Cutting argument for the plateau of soft modes near isostaticity

Student: I would like to see why a barely rigid packing should have soft modes at all. What do we start from?

Lecturer: From a model packing and five premises.

Premise 1, the packing. N equal frictionless spheres of diameter σ and mass m fill a large periodic box of volume V, with number density ρ = N/V. Two spheres at centre distance r < σ have the energy (k/2)(σ − r)², and otherwise they do not interact. Every sphere bears contacts, and the packing sits at a minimum of its energy. The mean number of contacts per sphere is z = 6 + δz with δz > 0, so there are zN/2 contacts.

Premise 2, homogeneity. The contacts are spread evenly in space and their directions are isotropic.

Premises 3 to 5 come where they are needed. I work to leading order in three small quantities: δz, the relative overlap of touching spheres, and σ/L, where L is the size of a block.

Student: Why measure z from 6?

Lecturer: Let the spheres move by small displacements u_i, and let n_ij be the unit vector along contact ij. The contact keeps its length to first order if

(u_i − u_j)·n_ij = 0.

That is one linear equation per contact, for three unknowns per sphere. A displacement that satisfies all the equations is called floppy. The rank of a linear system is at most its number of equations, so

number of independent floppy modes ≥ N(3 − z/2) = −N δz/2.

At z = 6 the numbers of equations and unknowns agree, which is the isostatic point. Above it the bound is negative.

Student: Then it tells you nothing. The packing has more equations than unknowns.

Lecturer: So remove some equations. Divide the box into cubes of side L and drop every contact that crosses a face. First I need the number s of contacts crossing a unit area of a plane. A contact at angle θ to the normal of the plane has the extent σ|cos θ| along that normal. It crosses the plane if its midpoint lies in a slab of that thickness centred on the plane. The density of contacts is ρz/2, which is 3ρ to leading order, and the isotropic average of |cos θ| is 1/2. Hence

s = 3ρ · σ/2 = (3/2)ρσ.

Student: A cube has six faces, so you cut 6sL² contacts per cube.

Lecturer: Each face is shared by two cubes, so the number per cube is 3sL². Contacts that cross two faces near an edge are counted twice, but that changes the result by a relative amount of order σ/L, which I have agreed to drop. A cube holds ρL³ spheres, and the number of floppy modes per cube after cutting is therefore at least

F(L) = 3sL² − ρL³ δz/2 = ρL³ [9σ/(2L) − δz/2].

This is positive for

L < l*, with l* = 9σ/δz.

The surface term wins in small blocks and the bulk term in large ones. The crossover length grows as 1/δz.

Student: I object. Any free block can be translated and rotated. That is six floppy modes without any counting.

Lecturer: They are included in F(L), so the count says something new when F(L) exceeds six. Near L = l* we have F(L) ≈ (9/2)ρσ l*² (1 − L/l*). The condition F > 6 thus reads

1 − L/l* > 4/(3ρσ l*²).

The right-hand side is proportional to δz² and vanishes at the isostatic point. To leading order, non-rigid floppy modes exist all the way up to l*.

Student: But these are modes of a network you have damaged. The real packing has the cut contacts in place, and they will resist.

Lecturer: They will, so I change the modes to make them resist weakly. Put the coordinate origin at a corner of a cube and define the envelope

f(x, y, z') = |sin(πx/L) sin(πy/L) sin(πz'/L)|,

where z' is the third coordinate. It vanishes on all faces. From a floppy mode u of the cut network I form the trial displacement

w_i = f_i u_i, with f_i the value of f at sphere i.

Student: How fast can f change between neighbours?

Lecturer: Write A, B and C for the squares of the three sines. Inside a cube

|∇f|² = (π/L)² [(1 − A)BC + A(1 − B)C + AB(1 − C)].

Consider the eight products in which each of A, B and C appears either as itself or as one minus itself. None is negative and their sum is 1. The bracket contains three of them, so it is at most 1. Hence |∇f| ≤ π/L, and f changes by at most πσ/L along a contact.

Student: Then take an uncut contact first.

Lecturer: There u_i·n_ij = u_j·n_ij, because u is floppy. The stretch of the contact in the trial displacement is

(w_i − w_j)·n_ij = (f_i − f_j) u_i·n_ij,

and its square is at most (πσ/L)² (u_i·n_ij)².

Student: And a cut contact? There u_i·n_ij and u_j·n_ij are unrelated.

Lecturer: There the envelope itself is small. The line from i to j meets a face, where f = 0. Suppose it does so after a fraction α of its length. Then f_i ≤ απσ/L and f_j ≤ (1 − α)πσ/L. Since α² + (1 − α)² ≤ 1, we get f_i² + f_j² ≤ (πσ/L)². The Cauchy–Schwarz inequality gives

[(w_i − w_j)·n_ij]² ≤ (f_i² + f_j²) [(u_i·n_ij)² + (u_j·n_ij)²] ≤ (πσ/L)² [(u_i·n_ij)² + (u_j·n_ij)²].

The last expression bounds the uncut contacts too. Now sum over all contacts. If no sphere has more than z_m contacts, each sphere contributes at most z_m|u_i|², so

Σ_contacts [(w_i − w_j)·n_ij]² ≤ z_m (πσ/L)² Σ_i |u_i|².

Student: You compare with the size of u, but the trial mode is w. If u lives right at the faces, the envelope wipes it out and the comparison is worthless.

Lecturer: That is a real gap, and a premise fills it.

Premise 3, extended modes. For σ ≪ L < l*, the floppy modes of the cut network contain a linear subspace with at least aF(L) dimensions per cube, in which every member satisfies

Σ_i f_i²|u_i|² ≥ b Σ_i |u_i|².

The positive constants a ≤ 1 and b ≤ 1 do not depend on L or δz.

Since b > 0, no non-zero member of the subspace is turned into zero, so the trial displacements have the same number of dimensions. For each of them

Σ_contacts [(w_i − w_j)·n_ij]² ≤ Λ (σ/L)² Σ_i |w_i|².

The derivation gives Λ = π² z_m/b. Any smaller constant for which the inequality holds throughout the trial space will serve as well, and Λ will stand for the constant chosen.

Student: A trial displacement is still not a vibrational mode.

Lecturer: The min-max theorem connects the two. If the Rayleigh quotient of a real symmetric matrix is at most λ on a subspace of n dimensions, then at least n eigenvalues are at most λ. I apply it to the unstressed network, which has the same contacts with stiffness k but carries no forces. Its energy is (k/2) times the sum of squared stretches. The Rayleigh quotient for the squared frequency is then

(k/m) Σ_contacts [(w_i − w_j)·n_ij]² / Σ_i |w_i|² ≤ ω_L²,

with

ω_L = √Λ ω₀ σ/L and ω₀ = √(k/m).

Let n(ω) be the number of modes per sphere with frequency at most ω. Dividing aF(L) by ρL³ gives

n(ω_L) ≥ a [9σ/(2L) − δz/2].

Each ω in the range considered belongs to one block size, σ/L = ω/(√Λ ω₀). Substitution gives

n(ω) ≥ g (ω − ω*), for ω* < ω ≪ √Λ ω₀,

with

g = 9a/(2√Λ ω₀) and ω* = √Λ ω₀ σ/l* = √Λ ω₀ δz/9.

The onset ω* is proportional to δz, while the slope g does not contain δz.

Student: You promised a flat density of states. This is a lower bound on its integral.

Lecturer: Correct. What follows without further input is this: the density of states averaged from zero to ω is at least g(1 − ω*/ω), which at ω = 2ω* is g/2, however small δz is. For the density itself I need to know that the trial modes account for the spectrum.

Premise 4, saturation of the count. In the stated frequency range n(ω) = G(ω − ω*), where the constant G ≥ g does not depend on δz.

The density of states per sphere is then D(ω) = dn/dω = G, a plateau that starts at ω*. As δz goes to zero the plateau keeps its height and extends down to zero frequency.

Student: The spheres are pressed together, though. You have ignored the contact forces.

Lecturer: Now I put them in. Take one contact of length r, and let its relative displacement u_i − u_j have the component q along the contact and the magnitude t across it. The new length is √((r + q)² + t²). Expanding (k/2)(σ − length)² to second order gives the quadratic term

(k/2)(q² − e_ij t²), with e_ij = (σ − r)/r.

The linear terms cancel in the sum over contacts, because the forces on each sphere balance. The second term is negative: a compressed contact gains by buckling sideways.

Student: The overlap e_ij is tiny. Why should it matter?

Lecturer: Because q² is also tiny in the trial modes, of relative order (σ/L)², while t need not be. In a rigid translation multiplied by f, neighbours differ by at most a fraction πσ/L of the displacement. A rotation at rate Ω adds a difference of at most |Ω|σ to displacements of order |Ω|L. In the non-rigid modes neighbours can slide past each other, and I take that as part of the last premise.

Premise 5, sliding and marginality. Let e be the mean of e_ij over the contacts.
(i) Whenever the subspace of premise 3 has more than six dimensions per cube, it yields at least one trial mode with Σ_contacts e_ij t_ij² ≥ c e Σ_i |w_i|², where the positive constant c does not depend on δz or e.
(ii) The stability bound I am about to derive is met with a fixed factor M ≥ 1.

For the trial mode in (i), the energy including the contact forces satisfies

2E/(k Σ_i |w_i|²) ≤ Λ(σ/L)² − c e.

At an energy minimum no displacement has a negative quadratic energy. Therefore

c e ≤ Λ(σ/L)².

The condition aF(L) > 6 lets L approach l* to leading order, by the same estimate as before with an extra factor 1/a. The strongest form of the inequality is thus

c e ≤ Λ(σ/l*)² = Λ(δz/9)²,

or

δz ≥ 9 √(c e/Λ).

More compression demands more contacts, in proportion to the square root of the overlap.

Student: And what does this say about ω*?

Lecturer: Insert the bound into ω* = √Λ ω₀ δz/9. The constant Λ drops out:

ω* ≥ ω₀ √(c e).

Stability by itself gives an inequality. With part (ii) of premise 5 it becomes a scaling law:

δz = 9M √(c e/Λ) and ω* = M ω₀ √(c e).

Student: Is ω* still the onset once the forces act?

Lecturer: It remains the onset in the unstressed network, by definition. The forces raise the energy of no displacement, since −e_ij t² is never positive. By the min-max theorem no eigenfrequency rises when they are switched on, so the lower bound on n(ω) survives.

Student: I would rather have the pressure than the overlap.

Lecturer: Rescale all lengths uniformly. A contact length r then varies as V^(1/3), so V dr/dV = r/3. Further rearrangements do not change the energy to first order, because the forces balance. Hence

pV = −V dE/dV = (1/3) Σ_contacts k(σ − r)r = (k/3) Σ_contacts e_ij r².

To leading order r = σ and there are three contacts per sphere, which gives

p = ρkσ² e.

The scaling law now reads

ω* = M ω₀ √(c p/(ρkσ²)).

At leading order ρ is fixed by the packing fraction at which the spheres first touch, so ω* ∝ p^(1/2). Four times the pressure gives twice the onset frequency.

Student: Put numbers in. Let the spheres first touch at the packing fraction 0.64, and compress them to φ = 0.641.

Lecturer: I write φ_c for the first value, and φ = πρσ³/6 with the undeformed diameter. For the overlap I assume that the mean contact length shrinks in proportion to the box, from σ at φ_c. Then r = σ(φ_c/φ)^(1/3), and

e = (φ/φ_c)^(1/3) − 1 = 5.21 × 10⁻⁴.

With ρσ³ = 6φ/π = 1.22 the pressure is p = 6.37 × 10⁻⁴ in units of k/σ.

The constants of the premises must be chosen. I assume Λ = 20, c = 4, a = 0.5 and M = 1, so the numbers below belong to this model. They give:

Excess coordination: δz = 9M√(ce/Λ) = 0.0918
Cutting length: l* = 9σ/δz = 98.0 σ
Onset of the plateau: ω* = √Λ ω₀ δz/9 = 0.0456 ω₀
Lower bound on the plateau height: g = 9a/(2√Λ ω₀) = 0.503 modes per sphere per ω₀

Student: Does a block of half the cutting length really have floppy modes beyond its six rigid motions?

Lecturer: For L = l*/2 the count gives F = 6610, well over six. The retained count aF reaches six when L lies below l* by the fraction 4/(3aρσ l*²) = 2.27 × 10⁻⁴. This is less than one hundredth, so replacing L by l* in the stability condition is consistent here.

Student: And the direct route to the onset?

Lecturer: M√(ce) = 0.0456, the same value of ω*/ω₀ as the one obtained through δz. In the unstressed network of this model packing the plateau begins at 0.0456 ω₀, and its onset falls to zero as the square root of the pressure when the spheres are decompressed to φ_c.

Substituting σ/L = ω/(√Λ ω₀) into the mode count gave the bound n(ω) ≥ g(ω − ω*), which is plotted here with zero below ω*, for the isostatic limit, the model packing and four times its pressure, with Λ = 20, c = 4, a = 0.5 and M = 1 held fixed. The onset moves from zero to 0.0456 ω₀ and then to twice that value, while the slope g stays the same.

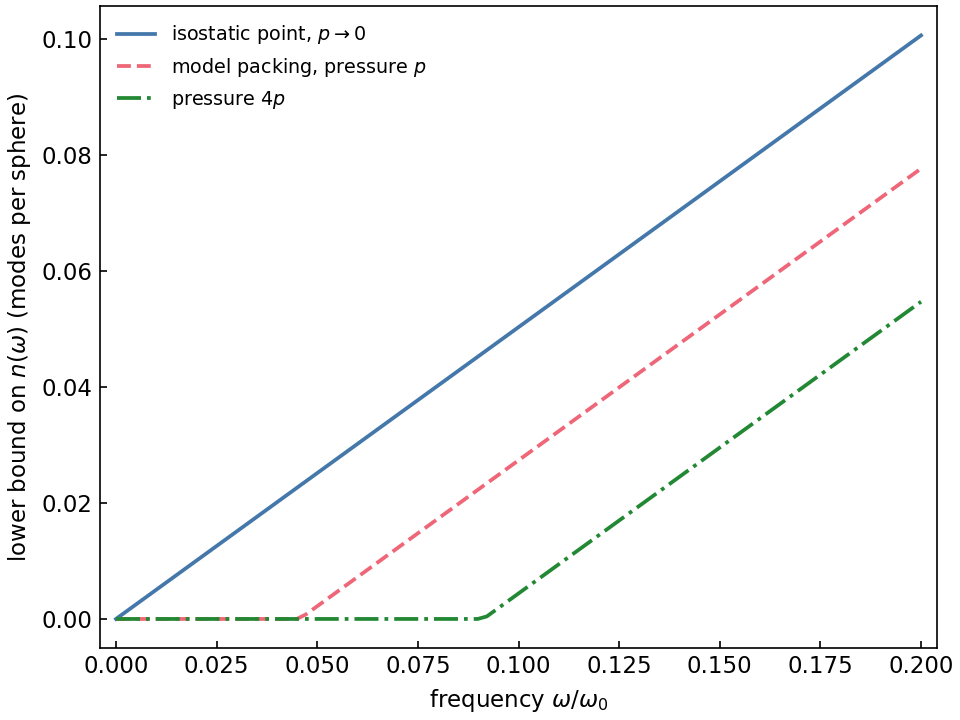

